Dear colleague,

The thermal noise of your series RLC circuit is fixed by its impedance and its temperature. I derive the spectrum twice, first from a Langevin equation with a random voltage and then from the Gibbs distribution with no random voltage put in. I then apply it to a model circuit, extend it to a lossy dielectric, and set out what each route assumes.

## Conventions and the claim

Take a copper coil on a chip, closed on an oxide capacitor, with everything at one temperature $T$. I model the coil as an inductance $L$ in series with a resistance $R$, both independent of frequency, and the capacitor, for now, as a lossless capacitance $C$. Let $x$ be the charge on the capacitor, $v=\dot x$ the current, and $f(t)$ a voltage applied in series. With

$$m=L,\qquad \gamma=\frac RL,\qquad \omega_0^2=\frac1{LC},$$

Kirchhoff's voltage law for the mean charge is the equation of a damped oscillator driven by a force $f$:

$$m\langle\ddot x\rangle+m\gamma\langle\dot x\rangle+m\omega_0^2\langle x\rangle=f(t).\tag{1}$$

The constants $m$, $\gamma$ and $\omega_0$ are positive, and the ratio $\gamma/\omega_0$ is arbitrary. All variables are classical.

The impulse response $g$ and the susceptibility $\chi$ are defined by

$$\langle x(t)\rangle=\int_0^\infty g(u)f(t-u)\,du,\qquad \chi(\omega)=\int_0^\infty g(t)e^{i\omega t}dt,\tag{2}$$

with $g=0$ at negative times. A harmonic signal thus varies as $e^{-i\omega t}$, and (1) gives

$$\chi(\omega)=\frac1{m(\omega_0^2-\omega^2-i\gamma\omega)}=\frac1{-i\omega Z(\omega)},\tag{3}$$

where $Z=R-i\omega L+i/(\omega C)$ is the impedance of the loop.

For the stationary fluctuations at $f=0$, I define the correlation function and the spectrum by

$$G(t)=\langle x(t)x(0)\rangle,\qquad S_{xx}(\omega)=\int_{-\infty}^\infty G(t)e^{i\omega t}dt,$$

and likewise for other variables. These spectra are two-sided, so $\langle x^2\rangle$ is the integral of $S_{xx}\,d\omega/2\pi$ over positive and negative frequencies. The one-sided density per hertz, at frequency $\nu=\omega/2\pi>0$, is $S^+(\nu)=2S(2\pi\nu)$.

The claim has three parts. The spectrum of the charge is

$$S_{xx}(\omega)=\frac{2k_BT\gamma}{m\left[(\omega_0^2-\omega^2)^2+\gamma^2\omega^2\right]},\tag{4}$$

the force noise that produces it is

$$S_{FF}=2m\gamma k_BT,\tag{5}$$

and for any $\gamma>0$ the area is

$$\int_{-\infty}^\infty S_{xx}\frac{d\omega}{2\pi}=\frac{k_BT}{m\omega_0^2}.\tag{6}$$

## First route: the Langevin equation

Suppose that the resistance acts on the charge through the friction term of (1) together with a random force $F(t)$:

$$m\ddot x+m\gamma\dot x+m\omega_0^2x=F(t),\qquad \langle F\rangle=0,\qquad \langle F(t)F(t')\rangle=D\,\delta(t-t').\tag{7}$$

The force is white by assumption, with $S_{FF}=D$, and its strength $D$ is still unknown. To fix it I make one thermal assumption: in the stationary state the mean magnetic energy of the coil has its equipartition value, $\tfrac12m\langle v^2\rangle=\tfrac12k_BT$.

**The stationary solution.** A unit impulse leaves the charge unchanged at the first instant and raises the current by $1/m$. For $t>0$ the impulse response therefore obeys

$$\ddot g+\gamma\dot g+\omega_0^2g=0,\qquad g(0)=0,\qquad \dot g(0^+)=\frac1m.\tag{8}$$

Its solution is

$$g(t)=\frac{e^{-\gamma t/2}\sin\Omega t}{m\Omega},\qquad \Omega^2=\omega_0^2-\frac{\gamma^2}4.$$

For $\gamma>2\omega_0$ the ratio $\sin(\Omega t)/\Omega$ becomes $\sinh(|\Omega|t)/|\Omega|$ with $|\Omega|<\gamma/2$, and at $\gamma=2\omega_0$ it becomes $t$. In all three cases $g$ and $\dot g$ decay exponentially. A circuit started in the remote past has thus lost its initial condition, and

$$x(t)=\int_0^\infty g(u)F(t-u)\,du,\qquad v(t)=\int_0^\infty \dot g(u)F(t-u)\,du.$$

The second expression has no boundary term because $g(0)=0$. On squaring and averaging, the delta function in (7) removes one of the two integrations:

$$\langle x^2\rangle=D\int_0^\infty g^2dt,\qquad \langle v^2\rangle=D\int_0^\infty \dot g^2dt.\tag{9}$$

**Two integrals.** Both follow from (8) without distinguishing the three cases. Multiply (8) by $\dot g$ and integrate from zero to infinity:

$$\left[\tfrac12\dot g^2+\tfrac12\omega_0^2g^2\right]_0^\infty+\gamma\int_0^\infty\dot g^2dt=0.$$

The bracket equals $-1/(2m^2)$, which gives the integral of $\dot g^2$. Next multiply (8) by $g$ and integrate the first term by parts. The boundary term $g\dot g$ vanishes at both ends, and so does the friction contribution $\gamma g^2/2$, leaving

$$-\int_0^\infty\dot g^2dt+\omega_0^2\int_0^\infty g^2dt=0.$$

Hence

$$\int_0^\infty\dot g^2dt=\frac1{2\gamma m^2},\qquad \int_0^\infty g^2dt=\frac1{2\gamma m^2\omega_0^2}.\tag{10}$$

**The strength of the force.** Equations (9) and (10) give $m\langle v^2\rangle=D/(2m\gamma)$. Setting this equal to $k_BT$ yields $D=2m\gamma k_BT$, which is (5).

**The spectrum.** The same average, taken at two different times, is

$$G(t)=D\int_0^\infty g(u+t)\,g(u)\,du.\tag{11}$$

In its Fourier transform write $e^{i\omega t}=e^{i\omega(u+t)}e^{-i\omega u}$. The integral over $t$ then gives $\chi(\omega)$, and the remaining integral over $u$ gives $\chi^*(\omega)$, since $g$ is real. Therefore

$$S_{xx}=D\,|\chi|^2=\frac{2m\gamma k_BT}{m^2\left[(\omega_0^2-\omega^2)^2+\gamma^2\omega^2\right]},$$

which is (4).

**The area.** By Fourier inversion the area is $G(0)=\langle x^2\rangle$. From (9) and (10),

$$\langle x^2\rangle=\frac{2m\gamma k_BT}{2\gamma m^2\omega_0^2}=\frac{k_BT}{m\omega_0^2}.$$

This is (6). The damping cancels because the strength of the force is proportional to $\gamma$, while the integral of the squared response is proportional to $1/\gamma$.

## Second route: relaxation from a Gibbs state

Now set (7) aside. Treat the circuit, including the electrons and ions of the coil and their surroundings, as one classical system with Hamiltonian $H_0$. The charge $x$ is a function on its phase space, and an applied voltage adds the term $-fx$ to the energy. At $f=0$ the system has the canonical distribution $\rho_0\propto e^{-\beta H_0}$, with $\beta=1/(k_BT)$, and I measure $x$ from its mean in that state.

I assume that the mean response to a weak force is linear and causal, as in (2), but leave the form of $g$ open for the moment. I also assume that the system is large enough for $G$ to decay to zero and be integrable, and that a constant force held since the remote past brings it to the canonical state of $H_0-fx$ at the same temperature.

Hold such a force until $t=0$ and then switch it off. The mean charge afterwards can be calculated in two ways.

**From the ensemble.** At $t=0$ the distribution is

$$\rho_f=\rho_0\,\frac{e^{\beta fx}}{\langle e^{\beta fx}\rangle_0}=\rho_0\,(1+\beta fx)+O(f^2),$$

where the denominator has no first-order term because $\langle x\rangle_0=0$. For $t>0$ each phase point moves under $H_0$, so $x(t)$ is the same function of the initial point as in the unperturbed ensemble. Averaging it with $\rho_f$ gives, to first order in $f$,

$$\langle x(t)\rangle_f=\langle x(t)\rangle_0+\beta f\,\langle x(t)x(0)\rangle_0=\beta f\,G(t).$$

Here $\langle x(t)\rangle_0=0$ because $\rho_0$ is stationary by Liouville's theorem.

**From the response.** In (2) the force $f(t-u)$ equals $f$ for $u>t$ and zero for $u<t$, so

$$\langle x(t)\rangle_f=f\int_t^\infty g(u)\,du.$$

The two expressions describe the same relaxation. Equating their coefficients of $f$ gives

$$G(t)=k_BT\int_t^\infty g(u)\,du,\qquad \dot G(t)=-k_BT\,g(t)\qquad(t>0).\tag{12}$$

**The spectrum.** Stationarity gives $G(-t)=\langle x(0)x(t)\rangle_0$, and classical variables commute, so $G$ is even. Its transform is therefore a cosine integral, which I integrate by parts:

$$S_{xx}=2\int_0^\infty G\cos\omega t\,dt=-\frac2\omega\int_0^\infty\dot G\sin\omega t\,dt=\frac{2k_BT}\omega\int_0^\infty g\sin\omega t\,dt.$$

The boundary term vanishes at zero with the sine and at infinity with $G$. By (2) the last integral is the imaginary part of $\chi$, and we have the classical fluctuation-dissipation theorem,

$$S_{xx}(\omega)=\frac{2k_BT}{\omega}\,\mathrm{Im}\,\chi(\omega).\tag{13}$$

The oscillator enters at this point, through the premise that the mean charge obeys (1). From (3),

$$\mathrm{Im}\,\chi=\frac{\gamma\omega}{m\left[(\omega_0^2-\omega^2)^2+\gamma^2\omega^2\right]},$$

and inserting this in (13) gives (4).

**The force noise.** Define $F$ as the force that would produce the fluctuating $x$ through the response $\chi$, so that $S_{xx}=|\chi|^2S_{FF}$. Since $\mathrm{Im}\,\chi=-|\chi|^2\,\mathrm{Im}(1/\chi)$ and $1/\chi=-i\omega Z$,

$$S_{FF}(\omega)=-\frac{2k_BT}\omega\,\mathrm{Im}\frac1{\chi(\omega)}=2k_BT\,\mathrm{Re}\,Z(\omega).\tag{14}$$

For our loop $\mathrm{Re}\,Z=R=m\gamma$, which gives (5). On this route the force is white as a consequence of the resistance being independent of frequency.

**The area.** Let $t$ tend to zero in (12). The integral of $g$ over all positive times is the static susceptibility, so

$$\int_{-\infty}^\infty S_{xx}\frac{d\omega}{2\pi}=G(0)=k_BT\,\chi(0).\tag{15}$$

With $\chi(0)=1/(m\omega_0^2)$ this is (6). Here the damping is absent because a static force drives no current through the resistance.

The two routes have produced different integrals for the correlation function, (11) and (12). For the oscillator, with $D=2m\gamma k_BT$, both evaluate to

$$G(t)=\frac{k_BT}{m\omega_0^2}\,e^{-\gamma|t|/2}\left(\cos\Omega t+\frac\gamma{2\Omega}\sin\Omega|t|\right).$$

## The voltage on your capacitor

The capacitor voltage is $V=x/C$, so its one-sided density is $S_V^+=2S_{xx}/C^2$. In circuit variables (4) and (6) read

$$S_V^+(\nu)=\frac{4k_BTR}{(1-\omega^2LC)^2+(\omega RC)^2},\qquad \langle V^2\rangle=\frac{k_BT}C.$$

The numerator is the one-sided form of (5), Nyquist's formula. The density tends to $4k_BTR$ at low frequency and equals $4k_BTL/(RC)$ at $\nu_0=\omega_0/2\pi$. The ratio of the two values is $Q^2$, where $Q=\omega_0/\gamma$ is the quality factor.

Take $T$ = 300 K and the assumed model parameters $L$ = 10 nH, $C$ = 1 pF and $R$ = 5 Ω. No measured property of copper or of an oxide enters, so the numbers belong to the model. They give $\nu_0$ = 1.59 GHz and $Q$ = 20. The table compares this circuit with a critically damped one and with an overdamped one of assumed resistance 1000 Ω, at the same $L$ and $C$. Its last column comes from integrating (4) numerically.

| $R$ (Ω) | $\gamma/\omega_0$ | $S_V^+(0)$ (V²/Hz) | $S_V^+(\nu_0)$ (V²/Hz) | rms voltage (mV) |
|---|---|---|---|---|
| 5 | 0.050 | 8.28 × 10⁻²⁰ | 3.31 × 10⁻¹⁷ | 0.0644 |
| 200 | 2.0 | 3.31 × 10⁻¹⁸ | 8.28 × 10⁻¹⁹ | 0.0644 |
| 1000 | 10 | 1.66 × 10⁻¹⁷ | 1.66 × 10⁻¹⁹ | 0.0644 |

Raising the resistance lifts the low-frequency plateau and lowers the density at $\nu_0$, while the rms voltage stays at $\sqrt{k_BT/C}$ = 0.0644 mV.

Compared with the underdamped circuit ($R$ = 5 Ω), whose noise is concentrated in a narrow resonance at $\nu_0$, the critically damped (200 Ω) and overdamped (1000 Ω) circuits have their largest density at zero frequency and fall steadily from there. The plot shows $S_V^+$ for all three on a logarithmic scale, at $T$ = 300 K, $L$ = 10 nH and $C$ = 1 pF. The resistance only redistributes the noise, since each density integrates over all positive frequencies to the same $k_BT/C$.

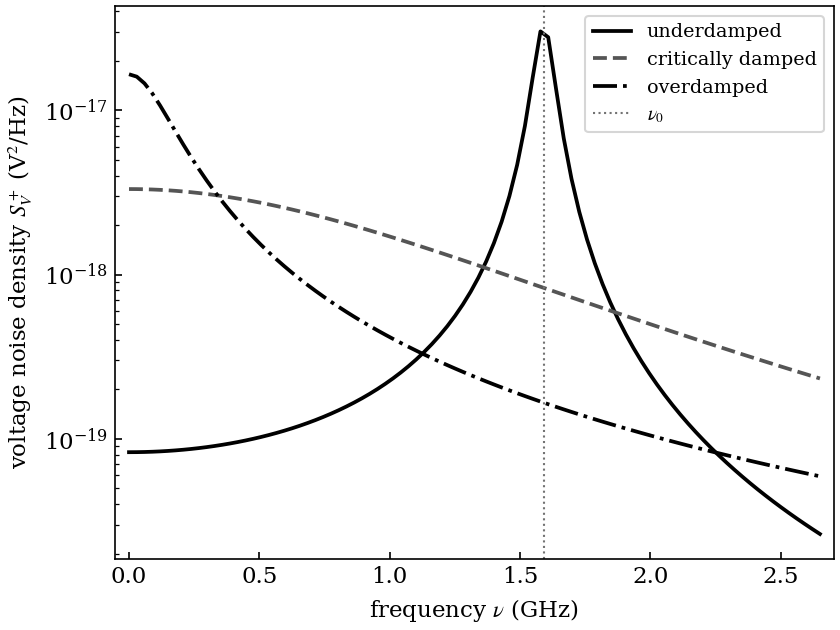

## Structural damping: a lossy dielectric

Now let the capacitor dissipate. Over some band of frequencies, replace the stiffness $m\omega_0^2=1/C$ by $m\omega_0^2(1-i\phi\,\mathrm{sgn}\,\omega)$ with a constant $\phi>0$. This $\phi$ is the tangent of the loss angle, and equals that angle to first order. The sign function keeps $\chi(-\omega)=\chi^*(\omega)$, as a real $g$ requires. Within the band,

$$\frac1\chi=m\left[\omega_0^2-\omega^2-i\left(\gamma\omega+\phi\,\omega_0^2\,\mathrm{sgn}\,\omega\right)\right].$$

Equation (13) was derived before $\chi$ was specified, and it relates noise and response at one and the same frequency. It therefore applies within the band and gives

$$S_{xx}=\frac{2k_BT\left(\gamma+\phi\,\omega_0^2/|\omega|\right)}{m\left[(\omega_0^2-\omega^2)^2+(\gamma|\omega|+\phi\,\omega_0^2)^2\right]}.\tag{16}$$

For structural damping alone put $\gamma=0$. When $|\omega|\ll\omega_0$ the square bracket tends to $\omega_0^4(1+\phi^2)$, so that for $\phi\ll1$

$$S_{xx}\simeq\frac{2k_BT\,\phi}{m\omega_0^2\,|\omega|}.\tag{17}$$

With the coil resistance restored, $\mathrm{Re}\,Z=R+\phi/(C|\omega|)$. By (14) the noise voltage $F$ in series with the loop then has the one-sided density

$$S_{FF}^+(\nu)=4k_BTR+\frac{2k_BT\,\phi}{\pi C\,\nu}.$$

Its two terms, like those in the numerator of (16), are equal at $\omega_c=\phi\,\omega_0^2/\gamma=\phi/(RC)$, and the dielectric term is the larger below that frequency. For an assumed $\phi$ = 0.001 and the 5 Ω coil, $\omega_c/2\pi$ = 31.8 MHz. At 1 MHz, the dielectric's contribution to $S_{FF}^+$ is 2.64 × 10⁻¹⁸ V²/Hz, against 8.28 × 10⁻²⁰ V²/Hz from the coil.

A constant $\phi$ cannot extend to zero frequency. Each decade of (17) adds the same fraction $(2\phi/\pi)\ln10$ of $k_BT/(m\omega_0^2)$ to $\langle x^2\rangle$, here 0.00147. Infinitely many decades would give an infinite variance, whereas (15) is finite for a finite static capacitance.

To satisfy both (15) and (17), model the loss by relaxation processes whose rates $\lambda$ are spread uniformly in $\ln\lambda$ between $a$ and $b$. The stiffness is then

$$K(\omega)=m\omega_0^2\left[1+\frac{2\phi}\pi\int_a^b\frac{d\lambda}\lambda\,\frac{-i\omega}{\lambda-i\omega}\right],\qquad \frac1\chi=K-m\omega^2-im\gamma\omega.$$

This response is causal. With $s=-i\omega$, the impedance $Z=1/(s\chi)$ is a combination of $s$, $1$, $1/s$ and $1/(\lambda+s)$ with positive coefficients. Each of these has a positive real part for $\mathrm{Re}\,s>0$, so $Z$ has no zero there, and $\chi$ has no pole in the upper half of the $\omega$ plane. Doing the integral over $\lambda$ gives

$$\frac{K}{m\omega_0^2}=1+\frac\phi\pi\ln\frac{1+\omega^2/a^2}{1+\omega^2/b^2}-\frac{2i\phi}\pi\left(\arctan\frac\omega a-\arctan\frac\omega b\right).$$

For $a\ll|\omega|\ll b$ the imaginary part tends to $-\phi\,\mathrm{sgn}\,\omega$ and the real part to $1+(2\phi/\pi)\ln(|\omega|/a)$. Thus, for $\gamma=0$ and $\phi\ll1$, (17) holds in the part of this band where $|\omega|\ll\omega_0$ and $\phi\ln(|\omega|/a)\ll1$. For $|\omega|\ll a$ the imaginary part is linear in $\omega$, and (13) levels off at

$$S_{xx}(0)=\frac{2k_BT}{m\omega_0^4}\left[\gamma+\frac{2\phi\,\omega_0^2}\pi\left(\frac1a-\frac1b\right)\right].$$

Since $K(0)=m\omega_0^2$, the area is again (6), with $C$ now the static capacitance. For assumed rates $a$ = 1 s⁻¹ and $b$ = 1.0 × 10¹³ s⁻¹, the charge spectrum of this model at 1 MHz, with $\gamma=0$, is 0.980 times the value from (17). With the coil resistance included, its numerical integral is 1.0000 times $k_BT/(m\omega_0^2)$.

## What each route assumes

Both routes take the variables as classical, the state as stationary, and the mean response as linear with constant coefficients. They differ in where the temperature enters and in what they suppose about the fluctuations.

**The Langevin route** adds three premises:

1. Equation (7) holds for each realisation of the charge, with friction that has no memory and a random force that is independent of the state of the circuit.
2. The force has zero mean and is white.
3. The mean magnetic energy is $k_BT/2$.

It uses no Hamiltonian, and it needs no Gaussian statistics, since no moment beyond the second appears. Equipartition of the electric energy, which is (6), comes out as a result.

The second premise does not follow from the third. For a coloured force, equipartition fixes the single number $\int\omega^2|\chi|^2S_{FF}\,d\omega/2\pi$, and any bounded positive shape of $S_{FF}$ can be rescaled to match it. Conversely, without the third premise any white force gives the line shape (4), with $T$ replaced by $D/(2m\gamma k_B)$. Finding that shape in your data therefore does not establish thermal equilibrium. The lossy dielectric lies outside the first two premises, because its friction depends on frequency and, by (14), so does its force noise.

**The Gibbs route** adds four premises:

1. The whole system follows Hamiltonian dynamics, and the applied voltage couples through $-fx$.
2. Its equilibrium is canonical at one temperature, with or without a constant force.
3. Correlations decay, and a force held long enough establishes that equilibrium.
4. The mean charge has the susceptibility (3).

The first three give (13), (14) and (15) for any linear causal response, and the fourth selects the oscillator. No equation for individual realisations is assumed. The whiteness of the force is a result, and so is the equipartition that the first route took as input: (12) and (8) give $\langle v^2\rangle=-\ddot G(0^+)=k_BT\,\dot g(0^+)=k_BT/m$. Neither route calculates $\gamma$, which you supply through the resistance.

The premise of a single temperature is one that you can test. From separate measurements of noise and response, form

$$T_{\rm eff}(\omega)=\frac{\omega\,S_{xx}(\omega)}{2k_B\,\mathrm{Im}\,\chi(\omega)}.$$

In equilibrium (13) makes this equal to $T$ at every frequency. Suppose instead that the coil is at $T_1$ and the dielectric at $T_2$, and that they produce independent noise voltages, each given by (14) with its own temperature and its own part of $\mathrm{Re}\,Z$. Then $S_{FF}=2k_Bm\,(\gamma T_1+\phi\,\omega_0^2T_2/|\omega|)$ in the band of constant $\phi$, and

$$T_{\rm eff}=\frac{|\omega|\,T_1+\omega_c\,T_2}{|\omega|+\omega_c}.$$

In that case your measurement gives the temperature of the dielectric well below $\omega_c$ and that of the coil well above it, and it is independent of frequency when the two are equal.

With best regards